# Magnetisability of the Dirac one-electron ground state

## 1. Premises

An electron of mass $m$ and charge $-e$ is bound to a fixed point nucleus of charge $Ze$ with no magnetic moment. It obeys the one-particle Dirac equation without radiative corrections. A uniform static field $\mathbf B$ along $z$ has the vector potential $\mathbf A=\tfrac12\mathbf B\times\mathbf r$. In SI units $H=H_0+V$, with

$$H_0=c\,\boldsymbol\alpha\cdot\mathbf p+\beta mc^2-\frac{Ze^2}{4\pi\varepsilon_0r},\qquad V=ec\,\boldsymbol\alpha\cdot\mathbf A .$$

The matrices $\boldsymbol\alpha$ have the Pauli matrices $\boldsymbol\sigma$ in their off-diagonal blocks, and $\beta=\mathrm{diag}(1,1,-1,-1)$. The scalar $\alpha$ is the fine-structure constant, and $a_0=\hbar/(mc\alpha)$.

We take the weak-field expansion $E=E_0+E_1+E_2+\dots$, with $E_k\propto B^k$, and define the magnetisability $\xi$ and its volume form $\chi$ by

$$E_2=-\tfrac12\,\xi B^2,\qquad \chi=\frac{\mu_0}{4\pi}\,\xi .$$

Introduce

$$\zeta=Z\alpha,\qquad \gamma=\sqrt{1-\zeta^2},\qquad t=\frac{\zeta}{1+\gamma},\qquad \nu=\gamma+\tfrac12 ,$$

so that $\zeta t=1-\gamma$, $1+t^2=2/(1+\gamma)$ and $1-t^2=2\gamma/(1+\gamma)$. We require $0<\zeta<\sqrt3/2$. Then $\gamma>\tfrac12$, and square integrability excludes radial functions that behave as $r^{-\gamma}$ at the origin.

In Sections 2 to 6 we set $\hbar=m=c=1$ and measure the field by $b=e\hbar B/(m^2c^2)$.

## 2. The unperturbed state

Let $\Omega_\kappa$ be the orthonormal spherical spinors with $j=|\kappa|-\tfrac12$ and orbital number $l=\kappa$ for $\kappa>0$, $l=-\kappa-1$ for $\kappa<0$. Their phases satisfy $\boldsymbol\sigma\cdot\mathbf n\,\Omega_\kappa=-\Omega_{-\kappa}$, where $\mathbf n=\mathbf r/r$. A radial pair $u=(F,G)$ defines a four-spinor $[u]_\kappa$, on which $H_0$ acts through the radial Dirac operator $\mathcal H_\kappa$:

$$[u]_\kappa=\frac1r\begin{pmatrix}F\,\Omega_\kappa\\ iG\,\Omega_{-\kappa}\end{pmatrix},\qquad \mathcal H_\kappa=\begin{pmatrix}1-\dfrac\zeta r&-\dfrac{d}{dr}+\dfrac\kappa r\\ \dfrac{d}{dr}+\dfrac\kappa r&-1-\dfrac\zeta r\end{pmatrix}.$$

Real pairs have the scalar product $\langle u|\tilde u\rangle=\int_0^\infty(F\tilde F+G\tilde G)\,dr$. The ground state has $\kappa=-1$, and substitution confirms

$$E_0=\gamma,\qquad u_0=(1,-t)\,P,\qquad P\propto r^\gamma e^{-\zeta r}.$$

Its normalised radial density is $(1+t^2)P^2$. With $x=2\zeta r$, the probability element becomes $x^{2\gamma}e^{-x}dx/\Gamma(2\gamma+1)$, which gives the averages

$$\langle r\rangle=\frac\nu\zeta,\qquad \langle r^2\rangle=\frac{\Gamma(2\gamma+3)}{4\zeta^2\,\Gamma(2\gamma+1)}=\frac{(\gamma+1)(2\gamma+1)}{2\zeta^2}.\tag{1}$$

> **Predict.** The level is twofold degenerate, with $m_j=\pm\tfrac12$. Must we diagonalise $V$ within it?

No: $V$ commutes with $J_z$, so it does not mix the two states. A rotation by $\pi$ about the $x$ axis reverses both $B$ and $m_j$ and leaves $H_0$ unchanged. The two states therefore have opposite $E_1$ and equal $E_2$, and we may work with $m_j=+\tfrac12$.

## 3. The two channels

> **Predict.** Which values of $\kappa$ can appear in $V\psi_0$, where $\psi_0=[u_0]_{-1}$?

The operator $V=\tfrac b2(\mathbf r\times\boldsymbol\alpha)_z$ is a component of a vector and conserves parity. From $s_{1/2}$ it can thus reach $s_{1/2}$ ($\kappa=-1$) and $d_{3/2}$ ($\kappa=+2$). To find the weights, write it in polar angles $\theta,\varphi$:

$$V=\frac{br}2\begin{pmatrix}0&\Lambda\\ \Lambda&0\end{pmatrix},\qquad \Lambda=(\mathbf n\times\boldsymbol\sigma)_z=\sin\theta\begin{pmatrix}0&-ie^{-i\varphi}\\ ie^{i\varphi}&0\end{pmatrix}.$$

For $m_j=\tfrac12$,

$$\Omega_{-1}=\frac1{\sqrt{4\pi}}\begin{pmatrix}1\\0\end{pmatrix},\qquad \Omega_{-2}=\frac1{\sqrt{8\pi}}\begin{pmatrix}2\cos\theta\\-\sin\theta\,e^{i\varphi}\end{pmatrix},$$

and the phase rule supplies $\Omega_1$ and $\Omega_2$. Matrix multiplication gives

$$\Lambda\Omega_{-1}=-\tfrac i3\left(2\Omega_1+\sqrt2\,\Omega_{-2}\right),\qquad \Lambda\Omega_1=\tfrac i3\left(2\Omega_{-1}+\sqrt2\,\Omega_2\right).$$

Both channels therefore carry the same radial source $s$:

$$V\psi_0=-b\sum_\kappa c_\kappa[s]_\kappa,\qquad s=(-t,1)\,rP,\qquad c_{-1}=\frac13,\quad c_2=\frac{\sqrt2}6 .$$

Since $\langle u_0|s\rangle=-2t\int rP^2dr=-\zeta\langle r\rangle=-\nu$, the first-order energy is $E_1=b\nu/3$.

## 4. The first-order equation

Rayleigh–Schrödinger theory gives $E_2=\langle V\psi_0|\psi_1\rangle$, where $\psi_1$ is orthogonal to $\psi_0$ and solves $(E_0-H_0)\psi_1=(V-E_1)\psi_0$. Put $\psi_1=-b\sum_\kappa c_\kappa[u_\kappa]_\kappa$. Orthogonality of the channels gives

$$(\gamma-\mathcal H_\kappa)u_\kappa=s+\nu\,\delta_{\kappa,-1}\,u_0,\qquad E_2=b^2\left(\frac{S_{-1}}9+\frac{S_2}{18}\right),\tag{2}$$

with $S_\kappa=\langle s|u_\kappa\rangle$.

Factor out the ground state by writing $u_\kappa=(f,g)P$, and denote the right side of the radial equation by $(q_1,q_2)P$. With $P'/P=\gamma/r-\zeta$, the two rows become

$$g'-\zeta(g+tf)+\frac{\zeta f+(\gamma-\kappa)g}{r}=q_1,$$

$$-f'+(1+\gamma)(g+tf)+\frac{\zeta g-(\gamma+\kappa)f}{r}=q_2 .$$

> **Predict.** Which combination of the rows removes the terms proportional to $g+tf$?

Because $t(1+\gamma)=\zeta$, we add $t$ times the second row to the first. We also form the corresponding difference. In terms of $Y=g+tf$ and $W=g-tf$, the results are

$$W'+\frac{1-\kappa}{r}\,Y=q_1+tq_2,\tag{3}$$

$$Y'+\left(\frac{2\gamma}r-2\zeta\right)Y-\frac{1+\kappa}{r}\,W=q_1-tq_2 .\tag{4}$$

The required scalar products are ground-state averages:

$$S_\kappa=\frac{1+\gamma}2\langle rW\rangle,\qquad \langle u_0|u_{-1}\rangle=\frac{1+\gamma}{2\zeta}\langle\gamma Y-W\rangle .\tag{5}$$

## 5. The channel κ = −1

> **Predict.** Which of Eqs. (3) and (4) now contains a single unknown, and what trial function suits it?

The function $W$ drops out of Eq. (4). With $q_1=\nu-tr$ and $q_2=r-t\nu$, that equation reads

$$Y'+\left(\frac{2\gamma}r-2\zeta\right)Y=-2tr+\frac{2\nu}{1+\gamma}.$$

A term linear in $r$ solves it: $Y=r/(1+\gamma)$. The homogeneous solution $r^{-2\gamma}e^{2\zeta r}$ would make $u_{-1}$ non-normalisable and is excluded. Equation (3) becomes $W'=(2\gamma\nu-2)/(1+\gamma)$, so

$$W=\frac{\lambda r+C}{1+\gamma},\qquad \lambda=2\gamma^2+\gamma-2 .$$

The constant $C$ adds a multiple of $u_0$, and orthogonality fixes it. By Eq. (5), $C=(\gamma-\lambda)\langle r\rangle=2\zeta^2\langle r\rangle=2\zeta\nu$. Hence $S_{-1}=\tfrac12\lambda\langle r^2\rangle+\nu^2$. Equation (1) gives $\nu^2=\nu(1-\gamma)\langle r^2\rangle$, and $\lambda+2\nu(1-\gamma)=2\gamma-1$, so

$$S_{-1}=\tfrac12(2\gamma-1)\langle r^2\rangle .\tag{6}$$

## 6. The channel κ = +2

Here $q_1=-tr$ and $q_2=r$. The right side of Eq. (3) vanishes, leaving $Y=rW'$. Insert this in Eq. (4), multiply by $r$ and change to $x=2\zeta r$:

$$x^2W_{xx}+(2\gamma+1-x)\,xW_x-3W=-\frac{t\,x^2}{2\zeta^2}.$$

> **Predict.** With what power of $x$ does the regular homogeneous solution start?

A power $x^\eta$ requires $\eta^2+2\gamma\eta-3=0$. The regular root is

$$\eta=\gamma_2-\gamma,\qquad \gamma_2=\sqrt{\gamma^2+3}=\sqrt{4-\zeta^2}.$$

Setting $W=x^\eta w$ gives

$$xw_{xx}+(2\gamma_2+1-x)\,w_x-\eta w=-\frac{t}{2\zeta^2}\,x^{1-\eta}.$$

The Laguerre polynomials $L_n=L_n^{(2\gamma_2)}(x)$ are eigenfunctions of the operator on the left, with eigenvalues $-(n+\eta)$, none of which is zero. They form a complete orthogonal set for the weight $x^{2\gamma_2}e^{-x}$, with squared norms $N_n=\Gamma(n+2\gamma_2+1)/n!$.

To project the source on them, use Rodrigues' formula and integrate by parts $n$ times:

$$J_n=\int_0^\infty x^{2\gamma_2}e^{-x}\,x^{1-\eta}L_n\,dx=\Gamma(\gamma+\gamma_2+2)\,\frac{(\eta-1)_n}{n!}.$$

Here $(y)_n=y(y+1)\cdots(y+n-1)$ and $(y)_0=1$. Division by the eigenvalues yields

$$w=\frac t{2\zeta^2}\sum_{n=0}^\infty\frac{J_nL_n}{N_n(n+\eta)} .$$

The average in Eq. (5) contains the power $x^{2\gamma+1+\eta}=x^{2\gamma_2}x^{1-\eta}$, so the same integrals $J_n$ appear a second time:

$$S_2=\frac1{8\zeta^2\,\Gamma(2\gamma+1)}\sum_{n=0}^\infty\frac{J_n^2}{N_n(n+\eta)} .$$

> **Predict.** What would the sum be without the denominators $n+\eta$?

By Parseval's identity it would be the squared norm of $x^{1-\eta}$, which is $\Gamma(2\gamma+3)$. The non-negative numbers $p_n=J_n^2/[N_n\Gamma(2\gamma+3)]$ therefore add up to one. With Eq. (1),

$$S_2=\tfrac12\,T\langle r^2\rangle,\qquad T=\sum_{n=0}^\infty\frac{p_n}{n+\eta}.\tag{7}$$

Keeping the first term gives a lower bound, and replacing every denominator by $\eta$ gives an upper bound:

$$\frac{p_0}\eta\le T\le\frac1\eta .\tag{8}$$

## 7. The magnetisability

Insert Eqs. (6) and (7) in Eq. (2) and restore SI units:

$$\xi=-\frac{e^2\langle r^2\rangle}{6m}\,\frac{2(2\gamma-1)+T}{3},\qquad \langle r^2\rangle=\frac{(\gamma+1)(2\gamma+1)}{2}\,\frac{a_0^2}{Z^2}.$$

Since $\mu_0e^2/(4\pi m)=\alpha^2a_0$,

$$\boxed{\chi=-\frac{\alpha^2a_0^3}{2Z^2}\,K,\qquad K=\frac{(\gamma+1)(2\gamma+1)}6\cdot\frac{2(2\gamma-1)+T}3}\tag{9}$$

This holds under the premises of Section 1, to all orders in $Z\alpha$.

> **Predict.** Both $2\gamma-1$ and $T$ are positive, so $E_2>0$. How can second-order perturbation theory raise a ground state?

In the spectral form $E_2=\sum_{k\ne0}|\langle k|V|0\rangle|^2/(E_0-E^{(k)})$, which includes the continua, every state with energy $E^{(k)}>E_0$ contributes negatively or not at all. The positive sign must come from the states below $E_0$, which form the negative-energy continuum of $H_0$.

## 8. Expansion in Zα

> **Predict.** Do the terms with $n\ge1$ affect $T$ at order $\zeta^2$?

They do not. From $\gamma=1-\zeta^2/2+O(\zeta^4)$ and $\gamma_2=2-\zeta^2/4+O(\zeta^4)$ we get $\epsilon\equiv\eta-1=\zeta^2/4+O(\zeta^4)$. With $M=\gamma+\gamma_2+2$,

$$p_0=\frac{\Gamma(M)^2}{\Gamma(M-\epsilon)\,\Gamma(M+\epsilon)}.$$

This is even in $\epsilon$ and equals one at $\epsilon=0$, so $p_0=1-O(\zeta^4)$. The bounds (8) then force $T=1-\zeta^2/4+O(\zeta^4)$. The two factors of $K$ become

$$\frac{(\gamma+1)(2\gamma+1)}6=1-\frac7{12}\zeta^2+O(\zeta^4),\qquad \frac{2(2\gamma-1)+T}3=1-\frac34\zeta^2+O(\zeta^4).$$

The first describes the relativistic contraction of $\langle r^2\rangle$, and the second the change in the response at given $\langle r^2\rangle$. Their product gives

$$\boxed{\chi=-\frac{\alpha^2a_0^3}{2Z^2}\left[1-\frac43(Z\alpha)^2+O\big((Z\alpha)^4\big)\right]}\tag{10}$$

The leading term is the Langevin value $\xi=-e^2\langle r^2\rangle/(6m)$ with the nonrelativistic $\langle r^2\rangle=3a_0^2/Z^2$. Two thirds of it come from $\kappa=-1$ and one third from $\kappa=+2$.

The ratio $K$ of $\chi$ to its Langevin value is plotted against $Z$, almost up to the limit $Z\alpha=\sqrt3/2$ of Section 1. It falls steadily, and the contraction of $\langle r^2\rangle$, described by the factor $(\gamma+1)(2\gamma+1)/6$, accounts for only part of the decrease. The expansion (10) follows the full result (9) closely for light nuclei but overestimates the reduction for heavy ones.

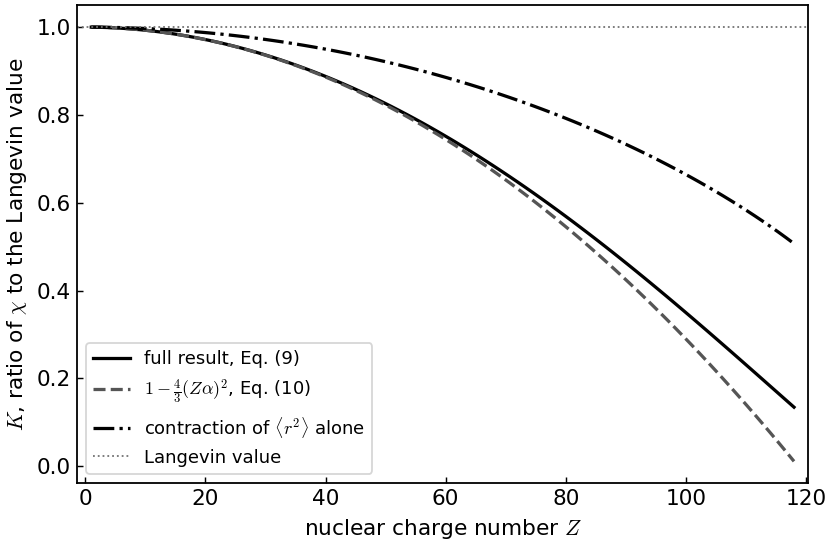

## 9. Illustration: C⁵⁺ in a Penning trap

Model the ion by the premises of Section 1 with $Z$ = 6. Take it to be at rest in a trap field of 4 T, and leave the trap's electric field out of the Hamiltonian. Then $\zeta$ = 0.04378, $\gamma$ = 0.999041 and $\eta$ = 1.000480.

Summing Eq. (7) through $n=20$ gives $T$ = 0.999521. By Eq. (8), the relative truncation error is at most $1-p_0$ = 5.1 × 10⁻⁸. The table lists the resulting magnetisabilities and the shifts $E_2=-2\pi\chi B^2/\mu_0$, divided by Planck's constant $h$.

| Formula | $K$ | $\chi$ (m³) | $E_2/h$ (kHz) |
|---|---|---|---|
| Langevin term | 1 | −1.0960 × 10⁻³⁷ | 13.232 |
| Eq. (10), through $(Z\alpha)^2$ | 0.9974439 | −1.0932 × 10⁻³⁷ | 13.198 |
| Eq. (9) | 0.9974446 | −1.0932 × 10⁻³⁷ | 13.198 |

Relativity reduces $|\chi|$ by 0.256 per cent and lowers the quadratic shift by 33.8 Hz. The orders omitted from Eq. (10) contribute 7.0 × 10⁻⁷ to $K$.

> **Predict.** Does $E_2$ change the frequency of the transition between $m_j=-\tfrac12$ and $m_j=+\tfrac12$?

It does not, because Section 2 showed that $E_2$ is the same for both states. Through second order in $B$, their separation remains $2E_1/h=2\nu e\hbar B/(3mh)$ = 111.9 GHz, while both levels rise by $E_2/h$ = 13.20 kHz.